\section*{Two-tone intermodulation of an exponential transistor}

\subsection*{Premises and notation}

The collector current $i$ of a transistor follows its base--emitter voltage $v$ without delay according to
\begin{equation}\label{eq:law}
i=i_S\exp(v/V_T),\qquad V_T=\frac{\eta k_BT}{q}.
\end{equation}
Here $q$ is the elementary charge, $k_B$ the Boltzmann constant, $T$ the junction temperature, $\eta$ the ideality factor and $i_S$ the saturation current. The quantities $T$, $\eta$ and $i_S$ are constant in time and independent of the drive. The voltage is imposed directly across the junction, with no series impedance, and consists of a constant bias and two equal tones:
\begin{equation}\label{eq:drive}
v=V_B+A\cos\theta_1+A\cos\theta_2,\qquad \theta_j=\omega_jt+\varphi_j .
\end{equation}
The amplitude $A>0$ is the peak value of each tone. The frequencies satisfy $\omega_1<\omega_2<2\omega_1$, and their ratio is irrational. These premises define the range of validity of all results below.

Currents are written with a lower-case $i$, a hat marks the peak amplitude of a spectral line, and $I_n$ is the modified Bessel function of the first kind. The reduced amplitude and the quiescent current are
\begin{equation}
a=\frac{A}{V_T},\qquad i_Q=i_S\exp(V_B/V_T).
\end{equation}
An amplitude ratio $r$ is expressed in decibels as $20\log_{10}r$.

\subsection*{Problem 1. One tone}

Expand $\exp(a\cos\theta)$ in a Fourier series. Give the first two terms in powers of $a$ of the coefficients of orders 0, 1 and 2.

\paragraph{Solution.}
Write $a\cos\theta=(a/2)e^{\mathrm{j}\theta}+(a/2)e^{-\mathrm{j}\theta}$ with $\mathrm{j}^2=-1$, and multiply the two exponential series:
\begin{equation}
e^{a\cos\theta}=\sum_{l=0}^{\infty}\sum_{k=0}^{\infty}\frac{(a/2)^{l+k}}{l!\,k!}\,e^{\mathrm{j}(l-k)\theta}.
\end{equation}
The double series converges absolutely, so its terms may be collected by the value of $n=l-k$. This gives
\begin{equation}\label{eq:gen}
e^{a\cos\theta}=\sum_{n=-\infty}^{\infty}I_n(a)\,e^{\mathrm{j}n\theta},\qquad
I_n(a)=\sum_{k=0}^{\infty}\frac{(a/2)^{2k+|n|}}{k!\,(k+|n|)!}.
\end{equation}
The second sum is the defining series of the modified Bessel function. It shows that $I_{-n}=I_n$ and that $I_n(a)>0$ for $a>0$. Its first terms are
\begin{equation}\label{eq:small}
\begin{aligned}
I_0(a)&=1+\frac{a^2}{4}+O(a^4),\\
I_1(a)&=\frac{a}{2}\left[1+\frac{a^2}{8}+O(a^4)\right],\\
I_2(a)&=\frac{a^2}{8}\left[1+\frac{a^2}{12}+O(a^4)\right].
\end{aligned}
\end{equation}

\subsection*{Problem 2. Two tones}

Find the amplitude of every spectral line of the collector current. Deduce the ratio $\rho$ of the third-order product at $2\omega_1-\omega_2$ or $2\omega_2-\omega_1$ to either fundamental.

\paragraph{Solution.}
The exponential of a sum factorises. Inserting \eqref{eq:drive} in \eqref{eq:law} and applying \eqref{eq:gen} to each factor gives
\begin{equation}\label{eq:double}
i=i_Q\,e^{a\cos\theta_1}e^{a\cos\theta_2}
=i_Q\sum_{m=-\infty}^{\infty}\sum_{n=-\infty}^{\infty}I_m(a)I_n(a)\,e^{\mathrm{j}(m\theta_1+n\theta_2)}.
\end{equation}
Two different pairs $(m,n)$ and $(m',n')$ would have the same frequency if $(m-m')\omega_1=(n'-n)\omega_2$, which the irrational frequency ratio excludes. The pair $(0,0)$ therefore gives the mean current. Every other pair combines with its opposite $(-m,-n)$ into one real line,
\begin{equation}
2i_Q\,I_m(a)I_n(a)\cos(m\theta_1+n\theta_2),
\end{equation}
whose amplitude is independent of the phases $\varphi_1$ and $\varphi_2$. With \eqref{eq:small} we obtain the following entries.

\begin{center}
\begin{tabular}{lll}
\hline
Frequency & Amplitude & Leading term\\
\hline
$0$ (mean value) & $i_QI_0^2$ & $i_Q$\\
$\omega_1$, $\omega_2$ & $2i_QI_0I_1$ & $i_Qa$\\
$2\omega_1$, $2\omega_2$ & $2i_QI_0I_2$ & $i_Qa^2/4$\\
$\omega_2\pm\omega_1$ & $2i_QI_1^2$ & $i_Qa^2/2$\\
$2\omega_1-\omega_2$, $2\omega_2-\omega_1$ & $2i_QI_1I_2$ & $i_Qa^3/8$\\
\hline
\end{tabular}
\end{center}

The mean current, each fundamental and each of the two third-order products are thus
\begin{equation}\label{eq:lines}
\bar\imath=i_QI_0^2,\qquad \hat\imath_1=2i_QI_0I_1,\qquad \hat\imath_3=2i_QI_1I_2 .
\end{equation}
The factor $2i_QI_1$ cancels in the quotient of the last two:
\begin{equation}\label{eq:rho}
\boxed{\;\rho=\frac{\hat\imath_3}{\hat\imath_1}=\frac{I_2(A/V_T)}{I_0(A/V_T)}\;}
\end{equation}
No series has been truncated, so \eqref{eq:rho} holds at every amplitude under the stated premises. It contains neither $i_S$ nor $V_B$.

\subsection*{Problem 3. Properties of the ratio}

(a) Show that $\rho$ rises strictly from 0 towards 1 as $a$ increases. (b) Show that $1-\rho=2I_1/(aI_0)$. (c) Prove the bounds
\begin{equation}\label{eq:bounds}
\frac{a^2}{8}\left(1-\frac{a^2}{6}\right)<\rho<\frac{a^2}{8}.
\end{equation}

\paragraph{Solution.}
Put $x=a^2/4$ and define, for $k=0,1,2,\dots$, weights and averages by
\begin{equation}
w_k=\frac{x^k}{(k!)^2\,I_0(a)},\qquad \langle f_k\rangle=\sum_{k=0}^{\infty}w_kf_k .
\end{equation}
The weights are positive, and by \eqref{eq:gen} they add up to one. The series $I_2=\sum_k x^{k+1}/[k!\,(k+2)!]$ can be read as it stands, or with its index shifted by one. The two readings give
\begin{equation}\label{eq:avg}
\rho=x\left\langle\frac{1}{(k+1)(k+2)}\right\rangle=\left\langle\frac{k}{k+1}\right\rangle .
\end{equation}

(a) The sequence $f_k=k/(k+1)$ increases strictly and lies in $[0,1)$, so $0<\rho<1$. Differentiating the weights gives $x\,dw_k/dx=(k-\langle k\rangle)w_k$, and hence
\begin{equation}
x\frac{d\rho}{dx}=\langle kf_k\rangle-\langle k\rangle\langle f_k\rangle
=\frac12\sum_{k,l}w_kw_l\,(k-l)(f_k-f_l)>0 ,
\end{equation}
because every term with $k\ne l$ is positive. As $x\to0$, the first form in \eqref{eq:avg} shows that $\rho\to0$. For the opposite limit fix a positive integer $K$. The total weight of the indices $k<K$ is a polynomial of degree $K-1$ in $x$ divided by $I_0>x^K/(K!)^2$, so it vanishes as $x\to\infty$. All remaining indices have $f_k\ge K/(K+1)$. Since $K$ is arbitrary, $\rho\to1$.

(b) The second form in \eqref{eq:avg} and the series of $I_1$ give
\begin{equation}\label{eq:comp}
1-\rho=\left\langle\frac{1}{k+1}\right\rangle
=\frac{1}{I_0}\sum_{k=0}^{\infty}\frac{x^k}{k!\,(k+1)!}=\frac{2I_1}{aI_0}.
\end{equation}

(c) By the first form in \eqref{eq:avg}, $8\rho/a^2$ is the average of $2/[(k+1)(k+2)]$. This quantity equals 1 at $k=0$ and is smaller for $k\ge1$, which proves the upper bound. For the lower bound use
\begin{equation}
\frac{2}{(k+1)(k+2)}-\left(1-\frac{2k}{3}\right)=\frac{k(k-1)(2k+5)}{3(k+1)(k+2)}\ge0 ,
\end{equation}
valid for all non-negative integers $k$. A shift of the index gives $\langle k\rangle=x\langle1/(k+1)\rangle=x(1-\rho)<x$. Therefore
\begin{equation}
\frac{8\rho}{a^2}\ge1-\frac23\langle k\rangle>1-\frac{2x}{3}=1-\frac{a^2}{6}.
\end{equation}
Thus $\rho$ falls short of $a^2/8$ by a fraction smaller than $a^2/6$.

\subsection*{Problem 4. The third-order intercept}

The input intercept amplitude $A_{\mathrm{IP3}}$ is the amplitude per tone at which the small-signal asymptotes of $\hat\imath_1$ and $\hat\imath_3$ meet. (a) Find it. (b) Confirm it from the cubic Taylor polynomial of \eqref{eq:law}. (c) Find $\rho$ at $A=A_{\mathrm{IP3}}$. (d) Find the error made by extrapolating from one reading at finite amplitude.

\paragraph{Solution.}
(a) Division of the series in \eqref{eq:small} gives
\begin{equation}\label{eq:series}
\rho=\frac{a^2}{8}\left[1-\frac{a^2}{6}+O(a^4)\right].
\end{equation}
The asymptotes $i_Qa$ and $i_Qa^3/8$ meet at $a^2=8$, so
\begin{equation}\label{eq:ip3}
\boxed{\;A_{\mathrm{IP3}}=2\sqrt2\,V_T\;}
\end{equation}
and the small-signal law reads $\rho\simeq(A/A_{\mathrm{IP3}})^2$.

(b) With $u=v-V_B$, the Taylor polynomial is $i_Q+c_1u+c_2u^2+c_3u^3$, where $c_p=i_Q/(p!\,V_T^p)$. The cube of the drive contains
\begin{equation}
3A^3\cos^2\theta_1\cos\theta_2=\frac{3A^3}{2}\cos\theta_2
+\frac{3A^3}{4}\left[\cos(2\theta_1+\theta_2)+\cos(2\theta_1-\theta_2)\right].
\end{equation}
The third-order product has the leading amplitude $\tfrac34c_3A^3$, and the fundamental has $c_1A$. Equating them gives $A_{\mathrm{IP3}}^2=4c_1/(3c_3)=8V_T^2$, in agreement with \eqref{eq:ip3}.

(c) At the intercept amplitude, \eqref{eq:rho} gives
\begin{equation}
\rho=\frac{I_2(2\sqrt2)}{I_0(2\sqrt2)}=0.437,
\end{equation}
or $-7.19$ dB. The intercept is a crossing of the asymptotes. The lines themselves do not cross, since $\rho<1$ by Problem 3(a).

(d) Continue a reading at amplitude $A$ with slopes 1 and 3 on logarithmic axes. The two straight lines meet where $\hat\imath_1(A_{\mathrm{est}}/A)=\hat\imath_3(A_{\mathrm{est}}/A)^3$. With \eqref{eq:series},
\begin{equation}\label{eq:est}
A_{\mathrm{est}}=\frac{A}{\sqrt\rho}=A_{\mathrm{IP3}}\left[1+\frac{a^2}{12}+O(a^4)\right].
\end{equation}
The upper bound in \eqref{eq:bounds} shows that $A_{\mathrm{est}}>A_{\mathrm{IP3}}$ for every $a>0$: a single reading overestimates the intercept.

\subsection*{Problem 5. Fixed bias voltage and fixed mean current}

Let $G$ be the fundamental transconductance $\hat\imath_1/A$ divided by its limit for $A\to0$. Find $G$ and $\rho$ (a) when $V_B$ is held fixed, and (b) when the constant $V_B$ is reset at each drive level so that the mean current $\bar\imath$ keeps a prescribed value.

\paragraph{Solution.}
(a) At fixed $V_B$ the current $i_Q$ is fixed, and the small-signal transconductance is $i_Q/V_T$. Equations \eqref{eq:lines} and \eqref{eq:small} give
\begin{equation}
G=\frac{2I_0I_1}{a}=1+\frac{3a^2}{8}+O(a^4).
\end{equation}
Every coefficient of this series in $a^2$ is positive, so the gain expands with increasing drive. The ratio $\rho$ is given by \eqref{eq:rho}.

(b) Now $i_Q=\bar\imath/I_0^2$. Relative to its value without drive, the bias voltage must change by
\begin{equation}\label{eq:shift}
\Delta V_B=-2V_T\ln I_0(a).
\end{equation}
Substituting $i_Q$ in \eqref{eq:lines} and using \eqref{eq:comp} yields
\begin{equation}\label{eq:fixed}
\hat\imath_1=2\bar\imath\,\frac{I_1}{I_0}=\bar\imath\,a\,(1-\rho),\qquad
\hat\imath_3=\bar\imath\,a\,\rho\,(1-\rho).
\end{equation}
The small-signal transconductance is $\bar\imath/V_T$, so
\begin{equation}\label{eq:gain}
G=1-\rho=1-\frac{a^2}{8}+O(a^4).
\end{equation}
By Problem 3(a), the gain now compresses with increasing drive. A change of $V_B$ multiplies all lines in \eqref{eq:double} by one common factor, so $\rho$ and $A_{\mathrm{IP3}}$ are the same for both ways of biasing.

\subsection*{Problem 6. An InGaP/GaAs HBT at 400 K}

Model an InGaP/GaAs heterojunction bipolar transistor at a junction temperature of 400 K by \eqref{eq:law} and \eqref{eq:drive}. Take an assumed ideality factor $\eta=1$ and an assumed mean collector current of 10 mA, held fixed as in Problem 5(b). The results are those of this model.

(a) Find $V_T$ and $A_{\mathrm{IP3}}$. Express the intercept as the power that one tone of this amplitude would dissipate in a reference resistance $R_0=50\ \Omega$.

(b) Tabulate the distortion for tones of 5, 20, 50 and 100 mV, and compare it with the small-signal law.

(c) Find the largest amplitude for which each third-order product lies at least 30 dB below the fundamentals.

(d) Compare the intercept with that of the same model at 300 K.

\paragraph{Solution.}
(a) The saturation current has cancelled from \eqref{eq:rho} and \eqref{eq:fixed}, so its value is not needed. Equations \eqref{eq:law} and \eqref{eq:ip3} give
\begin{equation}
V_T=34.47\ \mathrm{mV},\qquad A_{\mathrm{IP3}}=97.5\ \mathrm{mV}.
\end{equation}
A sinusoid of peak amplitude $A$ dissipates the mean power $A^2/(2R_0)$, so
\begin{equation}\label{eq:power}
P_{\mathrm{IP3}}=\frac{4V_T^2}{R_0}=0.0951\ \mathrm{mW}.
\end{equation}
As a level, $10\log_{10}(P_{\mathrm{IP3}}/1\,\mathrm{mW})$, this is $-10.2$ dBm per tone.

(b) The ratio follows from \eqref{eq:rho}, the currents from \eqref{eq:fixed} and the single-reading estimate from $A_{\mathrm{est}}=A/\sqrt\rho$.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$A$ & $a$ & $\rho$ & $a^2/8$ & $\hat\imath_1$ & $\hat\imath_3$ & $A_{\mathrm{est}}$\\
(mV) & & (dB) & (dB) & (mA) & (mA) & (mV)\\
\hline
5 & 0.145 & $-51.63$ & $-51.60$ & 1.45 & 0.0038 & 97.7\\
20 & 0.580 & $-27.99$ & $-27.52$ & 5.57 & 0.2220 & 100.2\\
50 & 1.45 & $-14.19$ & $-11.60$ & 11.67 & 2.2792 & 113.2\\
100 & 2.90 & $-7.00$ & $0.44$ & 16.05 & 7.1708 & 149.6\\
\hline
\end{tabular}
\end{center}

At 20 mV the ratio falls short of $a^2/8$ by 5.30\,\%, within the limit of 5.61\,\% set by \eqref{eq:bounds}. At 100 mV the drive exceeds the intercept amplitude, and the small-signal law would put the product above the fundamental, whereas \eqref{eq:rho} gives $\rho=0.447$. At that drive, \eqref{eq:shift} requires a bias change of $-103.8$ mV to keep the mean current fixed.

How far do the spectral lines follow their small-signal asymptotes? The plot shows $\hat\imath_1$ and $\hat\imath_3$ from \eqref{eq:fixed} against $A$ on logarithmic axes, at $T=400$ K, $\eta=1$ and a fixed mean current of 10 mA, together with the asymptotes of slopes 1 and 3. The asymptotes cross at $A_{\mathrm{IP3}}=97.5$ mV, but both lines bend below them well before that amplitude, and the product approaches the fundamental without reaching it.

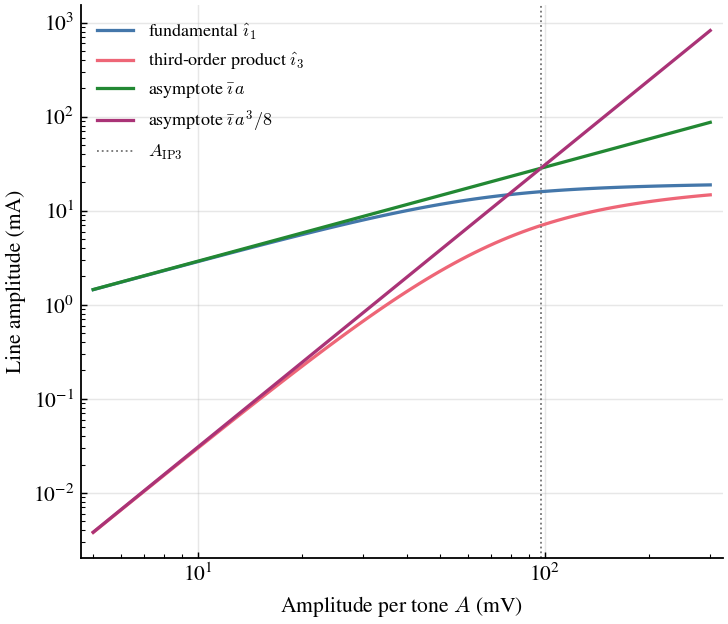

(c) The requirement is $\rho\le\rho_*=0.0316$. Since $\rho$ rises strictly from 0 towards 1, the equation $I_2(a)/I_0(a)=\rho_*$ has one positive root, and the requirement is met up to that root. Numerical solution gives
\begin{equation}
a_*=0.5139,\qquad A_*=a_*V_T=17.71\ \mathrm{mV}.
\end{equation}
The small-signal law gives $A_{\mathrm{IP3}}\sqrt{\rho_*}=17.34$ mV, which is smaller, as the upper bound in \eqref{eq:bounds} demands. At $A_*$ each fundamental has the amplitude 4.98 mA, and by \eqref{eq:gain} the gain is compressed by 0.28 dB.

(d) At fixed $\eta$, the intercept amplitude is proportional to $T$, and the power \eqref{eq:power} is proportional to $T^2$. At 300 K the model has $A_{\mathrm{IP3}}=73.1$ mV. At 400 K the intercept is higher by 2.50 dB and equals 97.5 mV per tone. A given amplitude $A$ then corresponds to a smaller $a$, so by Problem 3(a) the relative third-order product is lower at the higher junction temperature for every drive level.